SPIN CONTAMINATION OF EXCITED STATES IN UNRESTRICTED TAMM-DANCOFF THEORY

Conventions. Spin is in units of ħ and all orbitals and amplitudes are real. The operators a†_p and a_p create and remove an electron in the α orbital p, and b†_q and b_q do the same for the β orbital q. In the general formulas i and a label occupied and virtual α orbitals, j and b occupied and virtual β orbitals. The α orbitals and the β orbitals are two orthonormal bases of the same one-particle space. Their overlap matrix

D_pq = ⟨p,α|q,β⟩

is therefore orthogonal: DD⊤ = D⊤D = 1.

The reference |0⟩ is a determinant with N_α and N_β electrons and S_z = (N_α − N_β)/2. A Tamm-Dancoff excitation is assigned the state

|Ψ⟩ = |A⟩ + |B⟩,
|A⟩ = Σ_ia X_ia(α) a†_a a_i |0⟩,
|B⟩ = Σ_jb X_jb(β) b†_b b_j |0⟩,

with Σ X(α)² + Σ X(β)² = 1. In density functional theory |0⟩ is the Kohn-Sham determinant, and ⟨S²⟩ below means the expectation value in these auxiliary states.

Cover each solution until you have answered the question marked "Predict".

PROBLEM 1. WRITE S² WITH TWO SETS OF ORBITALS

Start from S² = S_z(S_z + 1) + S₋S₊ and express S₋S₊ through D.

Predict: S₊ turns a β electron into an α electron without changing its spatial function. Which matrix must appear when that function is expanded in α orbitals?

Solution. The spatial function of β orbital q is Σ_p D_pq times α orbital p. Hence

S₊ = Σ_pq D_pq a†_p b_q,
S₋ = Σ_rs D_rs b†_s a_r.

Their product is

S₋S₊ = Σ_pqrs D_rs D_pq b†_s a_r a†_p b_q.

Insert a_r a†_p = δ_rp − a†_p a_r. In the first part, Σ_p D_ps D_pq = δ_sq, which leaves the number operator of β electrons. In the second part, the pair a†_p a_r commutes with each β operator. The result is

S₋S₊ = N̂_β − Σ_pqrs D_pq D_rs (a†_p a_r)(b†_s b_q).   (1)

The completeness of the α set entered twice: in the expansion of the β orbitals and in the sum over p.

PROBLEM 2. FIND THE REFERENCE VALUE

Evaluate (1) in |0⟩.

Predict: which orbital pairs survive in a single determinant?

Solution. The expectation value of a†_p a_r is 1 if p = r is occupied and 0 otherwise. The same rule applies to b†_s b_q. The expectation value of the product factorises, because the determinant is a product of an α part and a β part. Thus p = r = i and q = s = j, and

⟨S²⟩₀ = S_z(S_z + 1) + N_β − Σ_ij D_ij².   (2)

If every occupied β orbital lies in the space of the occupied α orbitals, then Σ_i D_ij² = 1 for each j, and ⟨S²⟩₀ = S_z(S_z + 1). Any part of an occupied β orbital outside that space raises the value.

PROBLEM 3. EXCITE ONE SPIN AT A TIME

Find the contributions of ⟨A|S²|A⟩ and ⟨B|S²|B⟩.

Predict: in |A⟩ the β electrons are still in their reference orbitals. Which density matrices will multiply each other?

Solution. Let w_α = Σ X_ia(α)² be the weight of |A⟩. Its α density matrix is

⟨A|a†_p a_r|A⟩ = w_α (n_α)_pr + (P_α)_pr.

Here n_α is diagonal, with 1 for occupied and 0 for virtual orbitals. The unrelaxed difference density P_α has the blocks

(P_α)_ii′ = −Σ_a X_ia(α) X_i′a(α),
(P_α)_aa′ = +Σ_i X_ia(α) X_ia′(α).

The first block counts the holes and the second the excited electrons. The occupied-virtual blocks vanish: such an operator takes a single excitation to the reference, to a double excitation or to zero, and none of these overlaps with |A⟩.

The β factor is n_β, so the second term of (1) gives

−w_α Σ_ij D_ij² − tr(P_α D n_β D⊤).

For |B⟩ the roles are exchanged:

−w_β Σ_ij D_ij² − tr(n_α D P_β D⊤).

Since w_α + w_β = 1, the terms with Σ D_ij², together with N_β and S_z(S_z + 1), add up to ⟨S²⟩₀. The two traces belong to the change.

PROBLEM 4. COUPLE THE TWO SPINS

Add the terms ⟨A|S²|B⟩ + ⟨B|S²|A⟩ and assemble the result.

Predict: the operator must remove a β excitation j→b and create an α excitation i→a. Will the overlaps pair occupied with occupied, or occupied with virtual?

Solution. S_z(S_z + 1) and N̂_β do not connect |A⟩ with |B⟩. In the second term of (1), the factor b†_s b_q undoes j→b if s = j and q = b. The factor a†_p a_r creates i→a if p = a and r = i. Both matrix elements are +1, and the coefficient D_pq D_rs becomes D_ab D_ij. Occupied orbitals pair with occupied ones, and virtual with virtual.

The reverse matrix element has the same value, which gives the factor 2. With the traces of Problem 3,

Δ⟨S²⟩ = −tr(P_α D n_β D⊤) − tr(n_α D P_β D⊤) − 2 Σ_ia,jb X_ia(α) X_jb(β) D_ij D_ab.   (3)

The excited state has ⟨S²⟩ = ⟨S²⟩₀ + Δ⟨S²⟩.

PROBLEM 5. TEST THE CLOSED SHELL

Let both spins have the same orbitals and occupations, and let X_ia(β) = ±X_ia(α).

Predict: which sign gives the singlet?

Solution. Now D = 1, S_z = 0 and ⟨S²⟩₀ = 0. Each spin carries the weight 1/2. The occupied block of each difference density has the trace −1/2, so the first two terms of (3) add up to +1. The last term is −2(±1/2) = ∓1. Therefore

equal signs: ⟨S²⟩ = 0, a singlet;
opposite signs: ⟨S²⟩ = 2, a triplet with S_z = 0.

The traces are the same in both cases. The cross term distinguishes them.

PROBLEM 6. BUILD THE REFERENCE OF THE ALLYL RADICAL

Model the π system by one orthonormal orbital on each of three carbon sites in a row, with two α electrons and one β electron. Neighbouring sites are coupled by −t, and the site energies are zero. The interaction energy is U Σ_μ n_μα n_μβ, where n_μσ is the density of spin σ on site μ. The assumed parameters are t = 2.5 eV and U = 6 eV. Find a mirror-symmetric self-consistent determinant.

Predict: one of the three orbitals is fixed by symmetry alone. Which one?

Solution. Let m be the middle site orbital, v = (site 1 + site 3)/√2 and u = (site 1 − site 3)/√2. The mirror operation exchanges sites 1 and 3, so u is the one odd orbital and is the same for both spins. The even orbitals are

1α = cos a · m + sin a · v,   3α = −sin a · m + cos a · v,
1β = cos b · m + sin b · v,   3β = −sin b · m + cos b · v,

and 2α = 2β = u. Occupy 1α, 2α and 1β.

Each spin feels U times the density of the other spin. In the basis (m, v) the one-electron matrix has diagonal elements A and B and the off-diagonal element −√2 t. For an angle θ its energy is A cos²θ + B sin²θ − √2 t sin 2θ. The minimum obeys

cot 2θ = (B − A)/(2√2 t).

For the α orbitals, A = U cos²b and B = U sin²b/2. For the β orbitals, A = U cos²a and B = U(1 + sin²a)/2.

Try a = π/4 + δ/2 and b = π/4 − δ/2. Then B − A is −U(1 + 3 sin δ)/4 for α and +U(1 + 3 sin δ)/4 for β, while cot 2a = −tan δ and cot 2b = tan δ. Both conditions become

tan δ = U(1 + 3 sin δ)/(8√2 t).   (4)

Left side minus right side is negative at δ = 0, grows without bound as δ approaches π/2, and has a positive second derivative between them. There is thus one root in this interval. For the assumed parameters it is δ = 0.459 rad.

The orbital u has the energy B, which lies between the two even levels of the same spin. The chosen occupation therefore fills the lowest levels.

With C = cos δ and S = sin δ, the overlap matrix has the rows

1α: (C, 0, S)
2α: (0, 1, 0)
3α: (−S, 0, C)

and the columns 1β, 2β, 3β. Equation (2) gives

⟨S²⟩₀ = 1/2 · 3/2 + 1 − C² = 3/4 + S² = 0.9462.

A doublet has 3/4, so the reference is contaminated by S² = sin²δ = 0.196.

PROBLEM 7. SOLVE FOR THE FOUR EXCITATIONS

The possible single excitations are 1α→3α, 2α→3α, 1β→2β and 1β→3β. Find their Tamm-Dancoff combinations.

Predict: will the mirror symmetry mix all four?

Solution. The Tamm-Dancoff matrix contains the orbital energy differences on its diagonal and the second derivative of the interaction energy as its coupling. That derivative is zero for equal spins and U for opposite spins on the same site. The coupling of an α and a β excitation is thus

U Σ_μ φ_i(μ) φ_a(μ) φ_j(μ) φ_b(μ).

The product of orbitals 1 and 3 is even under reflection, and a product containing u once is odd. The site sum of an even times an odd product vanishes, so the problem splits into two pairs.

Even pair, 1α→3α and 1β→3β. Both orbital gaps are 2√2 t/C. The coupling is 3UC²/8. Equal diagonal elements give amplitudes of equal size:

in phase, (1, 1)/√2: ω = 2√2 t/C + 3UC²/8 = 9.70 eV;
out of phase, (1, −1)/√2: ω = 2√2 t/C − 3UC²/8 = 6.08 eV.

Odd pair, 2α→3α and 1β→2β. Both orbital gaps are √2 t(1 + S)/C, and the coupling is U(1 − S)/4:

in phase: ω = √2 t(1 + S)/C + U(1 − S)/4 = 6.53 eV;
out of phase: ω = √2 t(1 + S)/C − U(1 − S)/4 = 4.85 eV.

These energies are results of the model with its assumed t and U.

PROBLEM 8. ASSIGN THE SPIN OF EACH EXCITATION

Apply (3) to the four states.

Predict: the reference is contaminated. Must every state excited from it be contaminated as well?

Solution. Let x be the α amplitude and y the β amplitude, with x² + y² = 1.

Odd pair. P_α has −x² at orbital 2 and +x² at orbital 3. P_β has −y² at orbital 1 and +y² at orbital 2. The two traces are

tr(P_α D n_β D⊤) = x²S²,
tr(n_α D P_β D⊤) = y²(1 − C²) = y²S².

The cross term contains ⟨2α|1β⟩⟨3α|2β⟩ = 0. Hence

Δ⟨S²⟩ = −S²,   ⟨S²⟩ = 3/4.

Both odd excitations are free of the contamination of the reference, whatever x and y are.

Even pair. Each difference density has its hole at orbital 1 and its electron at orbital 3. The traces are −x²(C² − S²) and −y²(C² − S²). The cross term contains ⟨1α|1β⟩⟨3α|3β⟩ = C². Hence

Δ⟨S²⟩ = C² − S² − 2xyC².   (5)

In phase, 2xy = 1, so Δ⟨S²⟩ = −S² and ⟨S²⟩ = 3/4. Out of phase, 2xy = −1, so

Δ⟨S²⟩ = 2C² − S² = 1.412,
⟨S²⟩ = 3/4 + 2C² = 2.358.

Three electrons with S_z = 1/2 can have S = 1/2 or S = 3/2, with S² eigenvalues 3/4 and 15/4. The quartet weight is therefore (⟨S²⟩ − 3/4)/3. It is zero for three of the excitations and 2C²/3 = 0.536 for the even out-of-phase one. That state is a mixture of doublet and quartet, not a spin eigenstate.

The plot below shows ⟨S²⟩ of the reference and of the four excitations against U, with t fixed at 2.5 eV. As U grows, the contamination of the reference rises, while ⟨S²⟩ of the even out-of-phase state falls as its quartet weight 2C²/3 shrinks. The other three excitations stay at the doublet value 3/4 throughout.

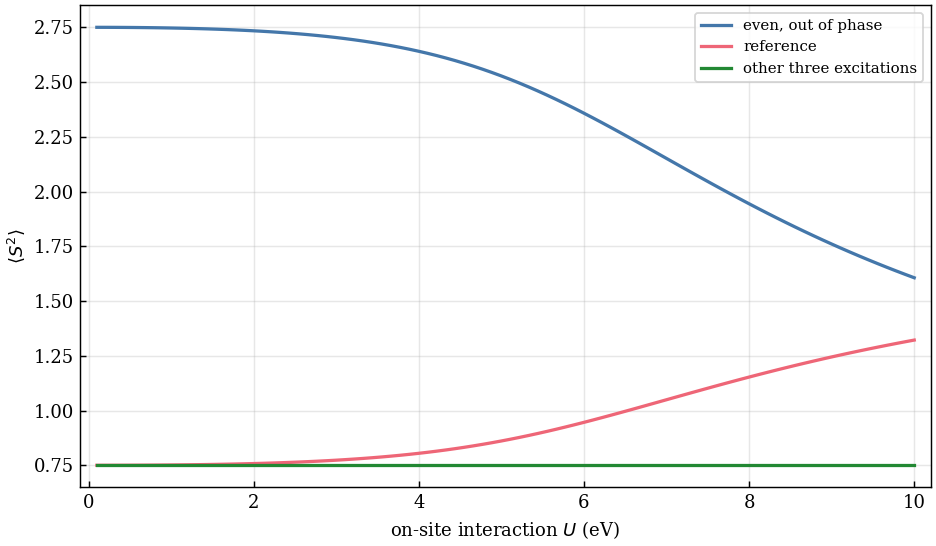

A check without formula (3). Acting with S₊ on any of these states puts three α electrons into three spatial orbitals, and there is one such determinant. If g is its amplitude, then ⟨S²⟩ = 3/4 + g². For the even pair, g is a sum of two determinants of site coefficients:

g = x det[3α, 2α, 1β] + y det[1α, 2α, 3β].

Let η = det[1α, 2α, 3α] = ±1. The first determinant is −ηC, because exchanging two columns changes the sign. The second is ηC. Thus g² = C²(x − y)², and

⟨S²⟩ = 3/4 + C²(1 − 2xy).

This equals 3/4 + S² plus (5). The in-phase amplitudes cancel in g, and the out-of-phase amplitudes give g² = 2C².

Summary for the allyl π model:

reference: ⟨S²⟩ = 0.9462
odd, in phase: ⟨S²⟩ = 0.7500
odd, out of phase: ⟨S²⟩ = 0.7500
even, in phase: ⟨S²⟩ = 0.7500
even, out of phase: ⟨S²⟩ = 2.358